# Appendix: Effective masses of an inversion layer on an arbitrarily oriented surface

## 1. Premises and conventions

The semiconductor fills the half-space $z>0$. Axes 1 and 2 (coordinates $x,y$) lie in the surface and axis 3 (coordinate $z$) is normal to it. The electron charge is $-q$ with $q>0$. The derivation rests on these premises.

1. Near a conduction-band minimum the energy is quadratic in the wave vector $\mathbf k$ measured from that minimum,
$$E(\mathbf k)=\frac{\hbar^2}{2}\sum_{i,j=1}^{3}w_{ij}k_ik_j ,$$
where the inverse mass tensor $w$ is real, symmetric, positive definite and independent of position.
2. The valleys are uncoupled, and each obeys a one-band effective-mass equation.
3. The potential energy $V(z)$ depends on depth alone and is the same for all valleys. It confines the electrons, so that the levels of the motion along $z$ are discrete.
4. The envelope function vanishes at $z=0$.

Because $w$ is positive definite, $w_{33}>0$, and division by $w_{33}$ is permitted.

## 2. Separation of the motion along the normal

Replacing $k_i$ by $-i\partial_i$ in premise 1 and adding $V(z)$ gives the effective-mass equation. Its coefficients do not depend on $x$ or $y$, so the envelope can be written as $e^{i(k_1x+k_2y)}\varphi(z)$. The equation for $\varphi$ is
$$-\frac{\hbar^2}{2}w_{33}\varphi''-i\hbar^2(w_{13}k_1+w_{23}k_2)\varphi'+\frac{\hbar^2}{2}\sum_{i,j=1}^{2}w_{ij}k_ik_j\,\varphi+V\varphi=E\varphi .$$

The first derivative couples the normal motion to the in-plane wave vector. A phase factor removes it. Let
$$\varphi(z)=e^{-i\kappa z}\chi(z),\qquad \kappa=\frac{w_{13}k_1+w_{23}k_2}{w_{33}} .$$
The derivatives are
$$\varphi'=e^{-i\kappa z}(\chi'-i\kappa\chi),\qquad \varphi''=e^{-i\kappa z}(\chi''-2i\kappa\chi'-\kappa^2\chi).$$
After the common phase is divided out, the first two terms of the equation become
$$-\frac{\hbar^2w_{33}}{2}\left(\chi''-2i\kappa\chi'-\kappa^2\chi\right)-i\hbar^2w_{33}\kappa\left(\chi'-i\kappa\chi\right)
=-\frac{\hbar^2w_{33}}{2}\chi''-\frac{\hbar^2w_{33}}{2}\kappa^2\chi .$$
The terms in $\chi'$ cancel. The phase has modulus one, so $\chi$ vanishes at $z=0$ and is normalised exactly as $\varphi$ is. What remains is
$$-\frac{\hbar^2}{2m_z}\chi''+V\chi=E_n\chi,\qquad \boxed{m_z=\frac{1}{w_{33}}} ,$$
together with the total energy
$$E=E_n+\frac{\hbar^2}{2}\sum_{i,j=1}^{2}u_{ij}k_ik_j,\qquad \boxed{u_{ij}=w_{ij}-\frac{w_{i3}w_{j3}}{w_{33}}} .$$

The equation for $\chi$ contains neither $k_1$ nor $k_2$. The subband edges $E_n$ are therefore fixed by $m_z$ and $V$, and each subband is parabolic with the in-plane inverse mass tensor $u$.

## 3. Density-of-states mass

Subtract $w_{i3}/w_{33}$ times the third row of $w$ from row $i$, for $i=1,2$. The determinant is unchanged, the upper left block becomes $u$, and the first two entries of the third column become zero. Hence
$$\det w=w_{33}\det u .$$
Since $\det w>0$ and $w_{33}>0$, $\det u>0$. Moreover, $u$ is positive definite, because its quadratic form is the minimum over $k_3$ of the form of $w$, attained at $k_3=-\kappa$.

In the principal axes of $u$, the curve of constant energy $E-E_n=\eta$ is an ellipse of area $2\pi\eta/(\hbar^2\sqrt{\det u})$. With two spin states and $1/(2\pi)^2$ states per unit area of $\mathbf k$-space and of surface, the number of states below $\eta$ is
$$\frac{2}{(2\pi)^2}\,\frac{2\pi\eta}{\hbar^2\sqrt{\det u}}=\frac{m_d}{\pi\hbar^2}\,\eta,\qquad m_d=\frac{1}{\sqrt{\det u}} .$$

For an ellipsoid of revolution with longitudinal mass $m_l$ and transverse mass $m_t$, the eigenvalues of $w$ give $\det w=1/(m_lm_t^2)$. Therefore
$$\boxed{m_d=\sqrt{\frac{w_{33}}{\det w}}=\sqrt{\frac{m_lm_t^2}{m_z}}}$$
for one valley.

## 4. Closed form for an ellipsoid of revolution

The principal in-plane masses follow most directly from the mass tensor $M=w^{-1}$. Let a vector $\mathbf f$ have no normal component, and let $w\mathbf v=\mathbf f$. The third row of this equation gives
$$v_3=-\frac{w_{31}v_1+w_{32}v_2}{w_{33}} .$$
Inserted in the first two rows, it gives $f_i=\sum_{j=1}^{2}u_{ij}v_j$. On the other hand $\mathbf v=M\mathbf f$. The inverse of $u$ is thus the in-plane block of $M$:
$$(u^{-1})_{ij}=M_{ij},\qquad i,j=1,2 .$$

Let $\mathbf a$ be the unit vector along the valley axis, and $\theta$ its angle to the surface normal. Then
$$w=\frac{1}{m_t}\mathbf 1+\left(\frac1{m_l}-\frac1{m_t}\right)\mathbf a\mathbf a^{T},\qquad M=m_t\mathbf 1+(m_l-m_t)\,\mathbf a\mathbf a^{T}.$$

The in-plane part of $\mathbf a$ has length $\sin\theta$. The in-plane block of $M$ therefore has the eigenvalue $m_t$ perpendicular to the projected valley axis and the eigenvalue
$$m_p=m_t+(m_l-m_t)\sin^2\theta=m_t\cos^2\theta+m_l\sin^2\theta$$
along the projected axis. The 33 element of $w$ gives
$$\frac1{m_z}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}=\frac{m_p}{m_lm_t} .$$
All masses of the valley are thus determined by $m_p$:
$$m_z=\frac{m_lm_t}{m_p},\qquad m_d=\sqrt{m_tm_p} .$$

## 5. Six valleys on the cubic axes

The conduction-band model adopted here for silicon has six equivalent ellipsoids of revolution, two on each cubic axis, with $m_l>m_t$. For a surface $(hkl)$ the normal is $[hkl]$, so the valleys on $[100]$ have
$$\cos^2\theta=\frac{h^2}{h^2+k^2+l^2} ,$$
and those on $[010]$ and $[001]$ have $k^2$ and $l^2$ in the numerator. Insertion in the formulas of Section 4 gives the following table.

| Surface | Valleys | $\cos^2\theta$ | $m_z$ | $m_p$, along projected axis | Mass perpendicular to it |
|---|---|---|---|---|---|
| (001) | 2 | 1 | $m_l$ | $m_t$ | $m_t$ |
| (001) | 4 | 0 | $m_t$ | $m_l$ | $m_t$ |
| (110) | 4 | 1/2 | $2m_tm_l/(m_t+m_l)$ | $(m_t+m_l)/2$ | $m_t$ |
| (110) | 2 | 0 | $m_t$ | $m_l$ | $m_t$ |
| (111) | 6 | 1/3 | $3m_tm_l/(m_t+2m_l)$ | $(m_t+2m_l)/3$ | $m_t$ |

In the first row the projection has zero length, and the in-plane mass is $m_t$ in every direction.

## 6. Mobility on a (110) sidewall

A fin sidewall with normal $[110]$ contains the perpendicular directions $[\bar110]$ and $[001]$. Current "along [110]" here means current along $[\bar110]$, the member of the $\langle110\rangle$ family that lies in the sidewall. The four valleys on $[100]$ and $[010]$ project onto the line $[\bar110]$, and the two valleys on $[001]$ lie in the surface. The transport masses are therefore:

| Valleys | Mass along $[\bar110]$ | Mass along $[001]$ |
|---|---|---|
| 4 | $(m_t+m_l)/2$ | $m_t$ |
| 2 | $m_t$ | $m_l$ |

**Drift.** Assume that in each subband the mean in-plane momentum relaxes to zero with one time $\tau$, common to all subbands. In a steady electric field $\boldsymbol{\mathcal E}$ along the surface, the balance of force and relaxation gives $\langle\hbar\mathbf k\rangle=-q\tau\boldsymbol{\mathcal E}$. The velocity is $\hbar^{-1}\nabla_{\mathbf k}E=u\,\hbar\mathbf k$, so its mean is $-q\tau u\boldsymbol{\mathcal E}$. The mobility tensor of a subband is $q\tau u$. Both directions are principal axes of $u$ for all six valleys, and the mobility along each is $q\tau$ divided by the mass in the table.

Let $N_4$ and $N_2$ be the total sheet densities in the four and in the two valleys. The population averages are
$$\mu_{[001]}=\frac{q\tau}{N_4+N_2}\left(\frac{N_4}{m_t}+\frac{N_2}{m_l}\right),\qquad
\mu_{[\bar110]}=\frac{q\tau}{N_4+N_2}\left(\frac{2N_4}{m_t+m_l}+\frac{N_2}{m_t}\right).$$
With $r=m_t/m_l$ and $\rho=N_4/N_2$, division of the two gives
$$\boxed{\frac{\mu_{[001]}}{\mu_{[\bar110]}}=\frac{\rho+r}{1+2\rho r/(1+r)}}$$

The numerator exceeds the denominator when $\rho(1-r)/(1+r)>1-r$. Since $r<1$, this condition is $\rho>1+r$.

**Populations.** Assume thermal equilibrium occupation in the nondegenerate limit, so that a state of energy $E$ is occupied with probability $e^{(E_F-E)/k_BT}$, and assume that the sum over subbands converges. Integration of the constant density of states of Section 3 gives, for one valley,
$$N=\frac{m_dk_BT}{\pi\hbar^2}\,e^{E_F/k_BT}Z,\qquad Z=\sum_n e^{-E_n/k_BT}.$$
With $m_d=\sqrt{m_t(m_t+m_l)/2}$ for the four valleys and $m_d=\sqrt{m_tm_l}$ for the two,
$$\rho=\frac{4}{2}\sqrt{\frac{m_t+m_l}{2m_l}}\,\frac{Z_4}{Z_2}=\sqrt{2(1+r)}\,\frac{Z_4}{Z_2} .$$

**Order of the two ladders.** By the Hellmann–Feynman theorem, applied to the equation for normalised $\chi$,
$$\frac{\partial E_n}{\partial(1/m_z)}=\frac{\hbar^2}{2}\int_0^\infty|\chi'|^2\,dz>0 .$$
A larger $m_z$ thus lowers every level. The four valleys have $m_z=2m_t/(1+r)>m_t$, so each of their levels lies below the corresponding level of the two valleys, and $Z_4>Z_2$. It follows that $\rho>\sqrt{2(1+r)}$. Because $r<1$, also $\sqrt{2(1+r)}>1+r$, and the condition $\rho>1+r$ is met. Under the stated premises, the mobility along $[001]$ exceeds that along $[\bar110]$ for any such confining potential and any temperature $T>0$.

## 7. Numerical illustration

Consider one (110) sidewall at 300 K, with the opposite sidewall left out. The model uses assumed masses $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$, where $m_e$ is the free-electron mass. The confining field is set by an assumed depletion charge of 3 × 10¹² elementary charges per cm². The static dielectric constant of silicon is 11.7 (300 K, compiled by the Ioffe Institute). With no field beyond the depletion charge, Gauss's law gives the surface field
$$F=\frac{qN_{\rm dep}}{\varepsilon_r\varepsilon_0} ,$$
which equals 4.64 × 10⁵ V/cm. The model takes this field as uniform for $z>0$ and omits the charge of the inversion electrons, so $V=qFz$.

Measure length in units of $\ell=(\hbar^2/2m_zqF)^{1/3}$ and energy in units of $qF\ell$. With $s=z/\ell$ and $E_n=a_nqF\ell$, the equation for $\chi$ becomes $-\chi''+s\chi=a_n\chi$. Its solution that decays at large $s$ is $\mathrm{Ai}(s-a_n)$, and the boundary condition requires $\mathrm{Ai}(-a_n)=0$. Hence
$$E_n=a_n\left(\frac{\hbar^2q^2F^2}{2m_z}\right)^{1/3},\qquad n=1,2,\dots$$
The first four values of $a_n$ are 2.338, 4.088, 5.521 and 6.787. The masses and lowest levels are:

| Valleys | $m_z/m_e$ | $m_d/m_e$ | Mass along $[\bar110]$, in $m_e$ | Mass along $[001]$, in $m_e$ | $E_1$ (meV) |
|---|---|---|---|---|---|
| 4 | 0.327 | 0.332 | 0.550 | 0.2 | 147 |
| 2 | 0.2 | 0.424 | 0.2 | 0.9 | 174 |

The lowest level of the four valleys lies 26.3 meV below that of the two, while $k_BT$ is 25.9 meV. Four terms are kept in each sum $Z$. They give $\rho=$ 4.36, so the four valleys hold 81.3 % of the electrons. The boxed mobility ratio then yields
$$\frac{\mu_{[001]}}{\mu_{[\bar110]}}=$$
1.77. Omitting the fourth term of both sums changes this ratio by a relative amount of 5.5 × 10⁻⁶.

If the four valleys held all the electrons, the ratio would be the limit $\rho\to\infty$ of the boxed formula, $(1+r)/(2r)$, or 2.75. The electrons in the two valleys reduce it, because their lighter transport mass lies along $[\bar110]$. In this model, current along $[001]$ therefore has the higher electron mobility, by the factor 1.77.

The mobility ratio with both sets of valleys occupied is compared here with the limit $\rho\to\infty$, as a function of temperature. The masses, the dielectric constant and the depletion charge of 3 × 10¹² elementary charges per cm² are held fixed, and the occupation is taken as nondegenerate throughout. The ratio is close to the limit at the lowest temperatures shown and falls increasingly below it on warming, as the two valleys take a larger share of the electrons.

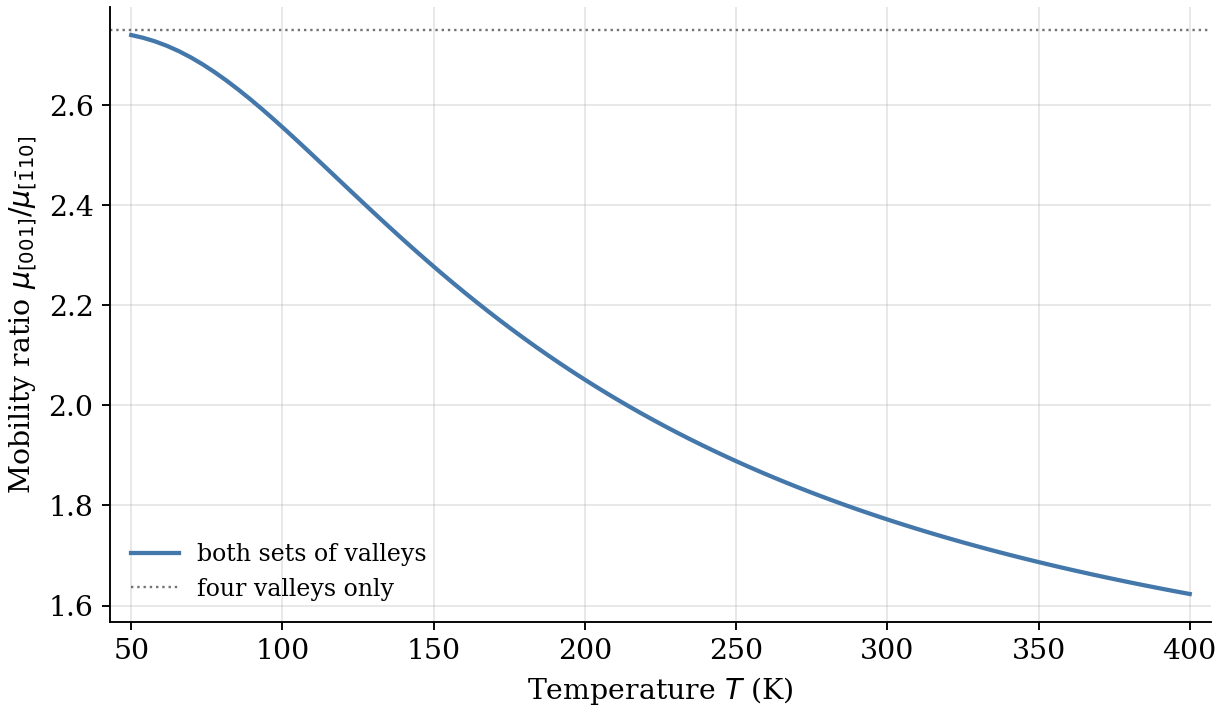

